Dear colleague,

The fraction of radical sites on a growing diamond surface is set by atomic hydrogen, which both opens and closes them. I derive this fraction for you in seven problems, and the last one gives its change in a model reactor when you replace hydrogen by deuterium.

My premises are these. The surface carries $N_s$ equivalent sites per unit area, and growth leaves $N_s$ unchanged. A site is a surface carbon atom that is either terminated by one hydrogen atom, written $\mathrm{C{-}H}$, or open, written $\mathrm{C}^{*}$, with one dangling bond. The open fraction is $f$ and the terminated fraction is $1-f$. Each site reacts independently of the state of its neighbours. The gas is ideal and has the temperature $T$ of the surface. The number density $n>0$ of hydrogen atoms is the value directly at the surface, and it is held constant in time. Rate coefficients are counted per site, so that a coefficient multiplied by a number density is a probability per unit time.

\textbf{Problem 1. The balance of two reactions.} Let atomic hydrogen open sites by abstraction and close them by recombination,
\begin{equation}
\mathrm{C{-}H}+\mathrm{H}\xrightarrow{k_1}\mathrm{C}^{*}+\mathrm{H_2},
\qquad
\mathrm{C}^{*}+\mathrm{H}\xrightarrow{k_2}\mathrm{C{-}H},
\end{equation}
with no other process acting. Find the steady open fraction, the time in which it is approached, and the frequency with which a site goes through the two reactions.

\textit{Solution.} A terminated site opens at the rate $k_1n$, and an open site closes at the rate $k_2n$. Weighting each rate by the fraction of sites on which it acts gives
\begin{equation}\label{eq:balance}
\frac{df}{dt}=k_1n(1-f)-k_2nf .
\end{equation}
This equation is linear with constant coefficients, and its solution is
\begin{equation}
f(t)=f_0+\bigl[f(0)-f_0\bigr]e^{-t/\tau},
\end{equation}
where
\begin{equation}\label{eq:f0}
f_0=\frac{k_1}{k_1+k_2},\qquad \tau=\frac{1}{(k_1+k_2)n}.
\end{equation}
Whatever state you prepare, the surface relaxes to $f_0$. Both terms of Eq.~\eqref{eq:balance} are of first order in $n$, so the atom density cancels from the steady state and remains in the relaxation time.

A single site stays terminated for a mean time $1/(k_1n)$ and open for a mean time $1/(k_2n)$. One cycle of opening and closing lasts the sum of these times on average, so the cycle frequency is
\begin{equation}\label{eq:cycle}
\nu=\left(\frac{1}{k_1n}+\frac{1}{k_2n}\right)^{-1}=\frac{k_1k_2\,n}{k_1+k_2}.
\end{equation}
The share of the time that the site spends open is $\nu/(k_2n)$, which is again $f_0$. If you double $n$, each site opens twice as often and stays open half as long.

\textbf{Problem 2. Desorption, refilling and growth.} Add three processes. A terminated site loses its hydrogen atom thermally at the first-order rate $k_d$. An open site is refilled by the reverse of abstraction, $\mathrm{C}^{*}+\mathrm{H_2}\to\mathrm{C{-}H}+\mathrm{H}$, at the rate $k_{-1}n_2$, where $n_2$ is the density of molecules. A carbon-bearing radical attaches to an open site at the rate $w$, and I take it to leave one terminated site in place of the open one. Treat these three rates as constants independent of $n$. Find the steady fraction and bound its departure from $f_0$.

\textit{Solution.} Refilling and attachment both close open sites, so they enter through the sum $r=k_{-1}n_2+w$. The balance becomes
\begin{equation}
\frac{df}{dt}=(k_1n+k_d)(1-f)-(k_2n+r)f ,
\end{equation}
and its steady solution is
\begin{equation}\label{eq:full}
f=\frac{k_1n+k_d}{W},\qquad W=(k_1+k_2)n+k_d+r .
\end{equation}
Differentiation gives
\begin{equation}
\frac{\partial f}{\partial n}=\frac{k_1r-k_2k_d}{W^2}.
\end{equation}
The open fraction therefore rises with the atom density if $k_1r>k_2k_d$ and falls if the inequality is reversed. In both cases it tends to $f_0$ as $n\to\infty$.

To compare it with $f_0$ at finite density, subtract $f_0$ from Eq.~\eqref{eq:full}. The terms in $n$ cancel in the numerator and leave $k_d(1-f_0)-rf_0$. Since $(1-f_0)/f_0=k_2/k_1$, the relative departure is
\begin{equation}
\frac{f-f_0}{f_0}=\frac{k_dk_2/k_1-r}{W}.
\end{equation}
For a lower bound, drop the positive term and use $W\ge(k_1+k_2)n$. For an upper bound, drop the negative term and use $W\ge k_2n$. The result is
\begin{equation}\label{eq:bounds}
-\epsilon_r\le\frac{f-f_0}{f_0}\le\epsilon_d,\qquad
\epsilon_r=\frac{r}{(k_1+k_2)n},\qquad
\epsilon_d=\frac{k_d}{k_1n}.
\end{equation}
These bounds give a sufficient condition for using Eq.~\eqref{eq:f0} on a growing surface. It suffices that thermal desorption is slow compared with abstraction and that refilling plus carbon attachment is slow compared with the relaxation rate $1/\tau$. The open fraction then lies on a plateau as a function of $n$. Carbon attaches at the rate $wf$ per site, so at fixed $w$ the attachment rate has the same plateau. In Problems 3 to 6, I work in the limit $\epsilon_r,\epsilon_d\to0$.

\textbf{Problem 3. Probabilities per collision.} Let $p_1$ be the probability that an atom striking the area $1/N_s$ of a terminated site abstracts its hydrogen. Let $p_2$ be the probability that an atom striking the same area of an open site binds there. Both are averages over the incident atoms, which have mass $m$ and a Maxwell distribution of velocities. Express $f_0$ through these probabilities, and relate it to the loss of atoms from the gas.

\textit{Solution.} With $v_z$ the velocity component towards the surface and $k_B$ the Boltzmann constant, the incident flux is
\begin{equation}\label{eq:flux}
\Gamma=n\sqrt{\frac{m}{2\pi k_BT}}\int_0^\infty v_z\,e^{-mv_z^2/2k_BT}\,dv_z=\frac{n\bar v}{4},
\qquad
\bar v=\sqrt{\frac{8k_BT}{\pi m}} .
\end{equation}
Each site is struck $\Gamma/N_s$ times per unit time, so
\begin{equation}\label{eq:prob}
k_1=\frac{p_1\bar v}{4N_s},\qquad k_2=\frac{p_2\bar v}{4N_s},\qquad f_0=\frac{p_1}{p_1+p_2}.
\end{equation}
The mean speed cancels from $f_0$ just as the density did. A change of mass can therefore alter $f_0$ through the ratio $p_1/p_2$, but not through the collision rate.

Each cycle removes two atoms from the gas and returns one molecule. The fraction of the incident atoms that is lost is then, by Eq.~\eqref{eq:cycle},
\begin{equation}\label{eq:gamma}
\gamma=\frac{2\nu N_s}{\Gamma}=\frac{2p_1p_2}{p_1+p_2}=2p_2f_0 .
\end{equation}
Multiplying the cycle frequency by the relaxation time gives a second relation,
\begin{equation}\label{eq:invert}
f_0(1-f_0)=\nu\tau=\frac{\gamma\,\Gamma\,\tau}{2N_s}.
\end{equation}
If you measure the loss probability, the flux and the relaxation time on a surface of known site density, this quadratic gives you $f_0$. Its two roots add up to one, and the smaller root applies when $k_1<k_2$.

\textbf{Problem 4. The isotope shift of abstraction.} Compare the abstraction of H by H with that of D by D. Use conventional transition-state theory, with one reaction path per site and without tunnelling or recrossing. Take the same Born--Oppenheimer potential for both isotopes, hold the carbon atoms fixed, and treat all vibrations as harmonic. Find the ratios of the coefficients $k_1$ and of the probabilities $p_1$ in terms of the mass ratio $\mu=m_D/m_H$.

\textit{Solution.} Before the reaction the bound atom has three vibrations, of angular frequencies $\omega_l$, and the gas atom has three translations. At the saddle point the two atoms have six coordinates. One of them is the reaction coordinate, and the other five are vibrations of angular frequencies $\omega_l^\ddagger$. With $u=\hbar\omega/k_BT$ and energies counted from the bottom of the well, a vibration has the partition function
\begin{equation}
q(u)=\sum_{s=0}^{\infty}e^{-(s+1/2)u}=\frac{1}{2\sinh(u/2)} .
\end{equation}
The translational partition function of the gas atom per unit volume is $\Lambda^{-3}$, with $\Lambda=h/\sqrt{2\pi mk_BT}$ and $h=2\pi\hbar$. The gas atom and the transition state are both electronic doublets, so their spin factors cancel, as do those of the nuclei. Let $V$ be the height of the saddle point above the separated reactants, without zero-point energies. Transition-state theory then gives
\begin{equation}\label{eq:tst}
k_1=\frac{k_BT}{h}\,\Lambda^3\,
\frac{\prod_{l=1}^{5}q(u_l^\ddagger)}{\prod_{l=1}^{3}q(u_l)}\;e^{-V/k_BT}.
\end{equation}

Full substitution leaves $V$ and the force constants unchanged and multiplies every moving mass by $\mu$. Every frequency is therefore divided by $\sqrt\mu$, and $\Lambda^3$ is divided by $\mu^{3/2}$. From here on $u_l$ and $u_l^\ddagger$ denote the values for H. For each vibration,
\begin{equation}\label{eq:G}
\frac{q(u)}{q(u/\sqrt\mu)}=\frac{1}{\sqrt\mu\,G(u)},\qquad
G(u)=\frac{\sinh(u/2)}{\sqrt\mu\,\sinh\bigl(u/(2\sqrt\mu)\bigr)} .
\end{equation}
In the ratio of the two coefficients, translation contributes the power $\mu^{3/2}$, the five vibrations of the saddle point contribute $\mu^{-5/2}$, and the three of the bound atom contribute $\mu^{3/2}$. Their product is $\sqrt\mu$, so
\begin{equation}\label{eq:S}
\frac{k_1^H}{k_1^D}=\sqrt\mu\,S,\qquad
S=\frac{\prod_{l=1}^{3}G(u_l)}{\prod_{l=1}^{5}G(u_l^\ddagger)} .
\end{equation}
The factor $\sqrt\mu$ is also the ratio of the mean speeds in Eq.~\eqref{eq:flux}. Equation~\eqref{eq:prob} thus identifies the remaining factor as the shift of the probability,
\begin{equation}
\frac{p_1^H}{p_1^D}=S .
\end{equation}

The function $\sinh\xi/\xi$ increases for $\xi>0$, and $\mu>1$, so $G(u)>1$. Each vibration of the bound atom raises $S$, and each vibration of the saddle point lowers it. The expansion $\ln(\sinh\xi/\xi)=\xi^2/6+O(\xi^4)$ gives
\begin{equation}
\ln S=\frac{1}{24}\left(1-\frac1\mu\right)
\left[\sum_{l=1}^{3}u_l^2-\sum_{l=1}^{5}(u_l^\ddagger)^2\right]+O(u^4).
\end{equation}
In the classical limit, where all $u$ tend to zero, $S$ tends to one. In this model the shift of the probability is therefore an effect of vibrational quantisation, and it does not depend on the barrier height $V$.

\textbf{Problem 5. The fully deuterated surface.} Assume that the recombination probability $p_2$ is the same for H and D. Write $f_H$ and $f_D$ for the values of $f_0$ in the two pure gases at the same temperature. Express $f_D$, the loss probability and the relaxation time in deuterium through their values in hydrogen.

\textit{Solution.} Insert $p_1^D=p_1^H/S$ into Eq.~\eqref{eq:prob} and use $p_2/p_1^H=(1-f_H)/f_H$. This gives
\begin{equation}\label{eq:fD}
f_D=\frac{p_1^H}{p_1^H+Sp_2}=\frac{f_H}{f_H+S(1-f_H)} .
\end{equation}
The last denominator is a weighted mean of $1$ and $S$, so $f_D/f_H$ lies between $1/S$ and $1$. The factor $\sqrt\mu$ of Eq.~\eqref{eq:S} is absent, because the slower arrival of deuterium reduces $k_1$ and $k_2$ alike. Neither fraction contains the atom density, so you need not match the degree of dissociation of the two gases to compare them, provided both lie on the plateau.

Equation~\eqref{eq:gamma} gives the ratio of the loss probabilities. Writing $\tau=f_0/(k_1n)$ gives the ratio of the relaxation times at equal atom density:
\begin{equation}\label{eq:ratios}
\frac{\gamma_D}{\gamma_H}=\frac{f_D}{f_H},\qquad
\frac{\tau_D}{\tau_H}=\sqrt\mu\,S\,\frac{f_D}{f_H}.
\end{equation}
To extract the isotope shift from two measured fractions, solve Eq.~\eqref{eq:fD} for $S$:
\begin{equation}\label{eq:odds}
S=\frac{f_H(1-f_D)}{f_D(1-f_H)} .
\end{equation}
You can test the premise of equal recombination probabilities if you also measure the two loss probabilities, since Eq.~\eqref{eq:gamma} gives $p_2=\gamma/(2f_0)$ for each isotope separately.

\textbf{Problem 6. Partial substitution.} Let the atoms in the gas have densities $n_H$ and $n_D$, with deuterium fraction $x=n_D/(n_H+n_D)$. Abstraction and recombination remain the sole surface processes. Add the premise that an incoming D atom abstracts with $\alpha$ times the probability of an incoming H atom, whichever isotope terminates the site. Find the open fraction and the isotopic composition of the termination.

\textit{Solution.} Let $\theta_H$ and $\theta_D$ be the fractions of sites terminated by each isotope, so that $f+\theta_H+\theta_D=1$. A site terminated by isotope $j$ opens at a rate $a_j$, and an open site captures isotope $j$ at a rate $b_j$. The steady state requires $a_j\theta_j=b_jf$ for each isotope, and the normalisation then gives
\begin{equation}\label{eq:mixgen}
\frac1f=1+\frac{b_H}{a_H}+\frac{b_D}{a_D}.
\end{equation}
All four rates are linear in the densities, so multiplying $n_H$ and $n_D$ by a common factor leaves $f$ unchanged.

Let $\Gamma$ now be the total atom flux. By Eq.~\eqref{eq:flux}, deuterium carries the share $y=x/[x+\sqrt\mu\,(1-x)]$ of it. Under the added premise, D removes H with probability $\alpha p_1^H$, and H removes D with probability $p_1^D/\alpha$. The rates are
\begin{equation}
\begin{aligned}
a_H&=\frac{\Gamma}{N_s}\,p_1^H\,(1-y+\alpha y), &\qquad b_H&=\frac{\Gamma}{N_s}\,p_2\,(1-y),\\
a_D&=\frac{\Gamma}{N_s}\,\frac{p_1^D}{\alpha}\,(1-y+\alpha y), &\qquad b_D&=\frac{\Gamma}{N_s}\,p_2\,y .
\end{aligned}
\end{equation}
On either kind of site, the share of the abstractions performed by incoming D atoms is
\begin{equation}\label{eq:z}
z=\frac{\alpha y}{1-y+\alpha y}=\frac{\alpha x}{\alpha x+\sqrt\mu\,(1-x)} .
\end{equation}
In terms of this share, $b_H/a_H=(1-z)\,p_2/p_1^H$ and $b_D/a_D=z\,p_2/p_1^D$. Inserting both into Eq.~\eqref{eq:mixgen}, and also taking their quotient, gives
\begin{equation}\label{eq:mix}
\frac1f=\frac{1-z}{f_H}+\frac{z}{f_D},\qquad
\frac{\theta_D}{\theta_H}=\frac{Sz}{1-z}=\frac{\alpha S}{\sqrt\mu}\,\frac{x}{1-x}.
\end{equation}
The open fraction in the mixture is a weighted harmonic mean of its values in the pure gases. The termination is richer in deuterium than the atoms of the gas if $\alpha S>\sqrt\mu$, and poorer if $\alpha S<\sqrt\mu$.

\textbf{Problem 7. Growth in deuterium.} Take $T=1200$ K and $n=10^{15}$ cm$^{-3}$, with atomic masses of 1.008 amu and 2.014 amu. The following surface parameters are all assumed, so the results belong to the model. The site density is 15 nm$^{-2}$, the barrier is $V=0.4$ eV, and $p_2=0.2$. For H, the bound atom has a stretching quantum $\hbar\omega$ of 360 meV and two bending quanta of 150 meV. The saddle point has one quantum of 220 meV, two of 130 meV and two of 40 meV. For both isotopes, assume $k_d\le1$ s$^{-1}$ and $r\le100$ s$^{-1}$.

Find the change in the open fraction and in the carbon attachment rate on full substitution, and decide whether the processes of Problem 2 could reverse its sign. Then treat a mixture with $x=0.5$ and an assumed $\alpha=1.1$.

\textit{Solution.} The thermal energy is $k_BT=103.4$ meV, and $\sqrt\mu=1.414$. The product of the factors $G$ is 1.358 for the bound atom and 1.174 for the saddle point. Equation~\eqref{eq:S} gives
\begin{equation}
S=1.158,\qquad \frac{k_1^H}{k_1^D}=1.636.
\end{equation}
Equation~\eqref{eq:tst} supplies $k_1$ for each isotope, and Eqs.~\eqref{eq:f0}, \eqref{eq:prob} and \eqref{eq:gamma} supply the other entries of the table.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Hydrogen & Deuterium\\
\hline
$\bar v$ (km/s) & 5.02 & 3.55\\
$p_1$ & 0.0157 & 0.0135\\
$k_1n$ (ms$^{-1}$) & 1.31 & 0.802\\
$k_2n$ (ms$^{-1}$) & 16.7 & 11.8\\
$f_0$ & 0.0727 & 0.0634\\
$\gamma$ & 0.0291 & 0.0254\\
$\tau$ (ms) & 0.0554 & 0.0791\\
\hline
\end{tabular}
\end{center}

On the plateau the ratio of the open fractions is $f_D/f_H=0.873$. If $w$ is the same in both gases, this is also the ratio of the carbon attachment rates $wf$. The relaxation time grows by the factor 1.43. Had you applied the full shift to $k_1$ and left $k_2$ unchanged, you would have obtained a ratio of 0.629 for the open fractions and overstated the drop.

At the assumed upper limits of $r$ and $k_d$, Eq.~\eqref{eq:bounds} has $\epsilon_r=0.55\,\%$ and $\epsilon_d=0.076\,\%$ in hydrogen. In deuterium it has $\epsilon_r=0.79\,\%$ and $\epsilon_d=0.12\,\%$. Let $\rho$ be the ratio of the open fraction in deuterium to that in hydrogen with all the processes of Problem 2 included. Combining the bounds in the least favourable way gives
\begin{equation}
\frac{f_D}{f_H}\,\frac{1-\epsilon_r^D}{1+\epsilon_d^H}\le\rho\le\frac{f_D}{f_H}\,\frac{1+\epsilon_d^D}{1-\epsilon_r^H},
\end{equation}
so $\rho$ lies between 0.865 and 0.879. The upper limit is below one, and desorption, refilling and attachment cannot reverse the sign of the shift in this model.

Hydrogen and deuterium are compared in the figure, which shows the open fraction of Eq.~\eqref{eq:full} against the atom density at $T=1200$ K. For each isotope, the upper curve has $k_d=1$ s$^{-1}$ and $r=0$, and the lower curve has $r=100$ s$^{-1}$ and $k_d=0$, so the two enclose all the values that the assumed limits allow. The ranges of the two isotopes overlap at low density, but at $n=10^{15}$ cm$^{-3}$ they are well separated and have narrowed almost to the plateaus $f_H$ and $f_D$.

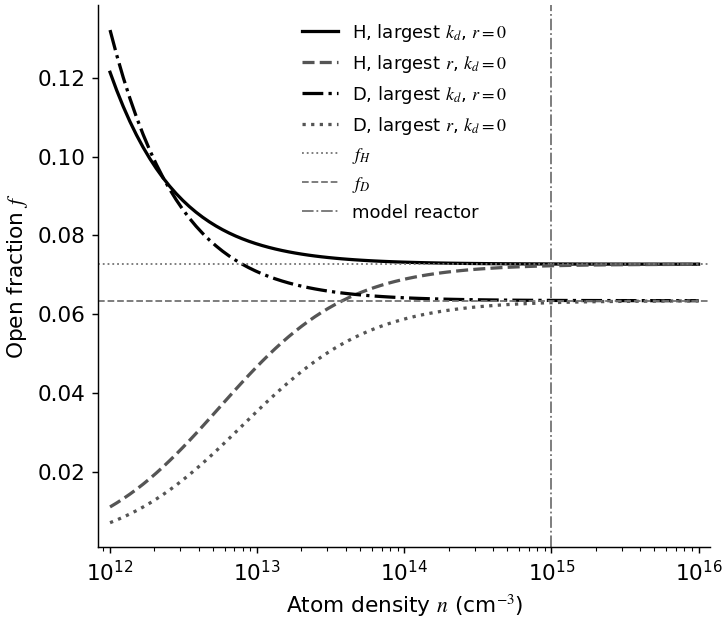

In the mixture, deuterium carries the share $y=0.414$ of the atom flux, and Eq.~\eqref{eq:z} gives $z=0.438$. Equation~\eqref{eq:mix} then gives $f=0.0683$ and $\theta_D/\theta_H=0.901$. The termination is poorer in deuterium than the atoms of the gas, because $\alpha S=1.27$ is smaller than $\sqrt\mu$.

On full substitution, then, the model lowers the abstraction coefficient by 39\,\% and the radical-site fraction by 13\,\%, from 0.0727 to 0.0634. The relative change of each fraction with atomic density is confined by Eq.~\eqref{eq:bounds}, and these bounds tighten as $1/n$ when you raise the density.

Yours sincerely,

your colleague in theory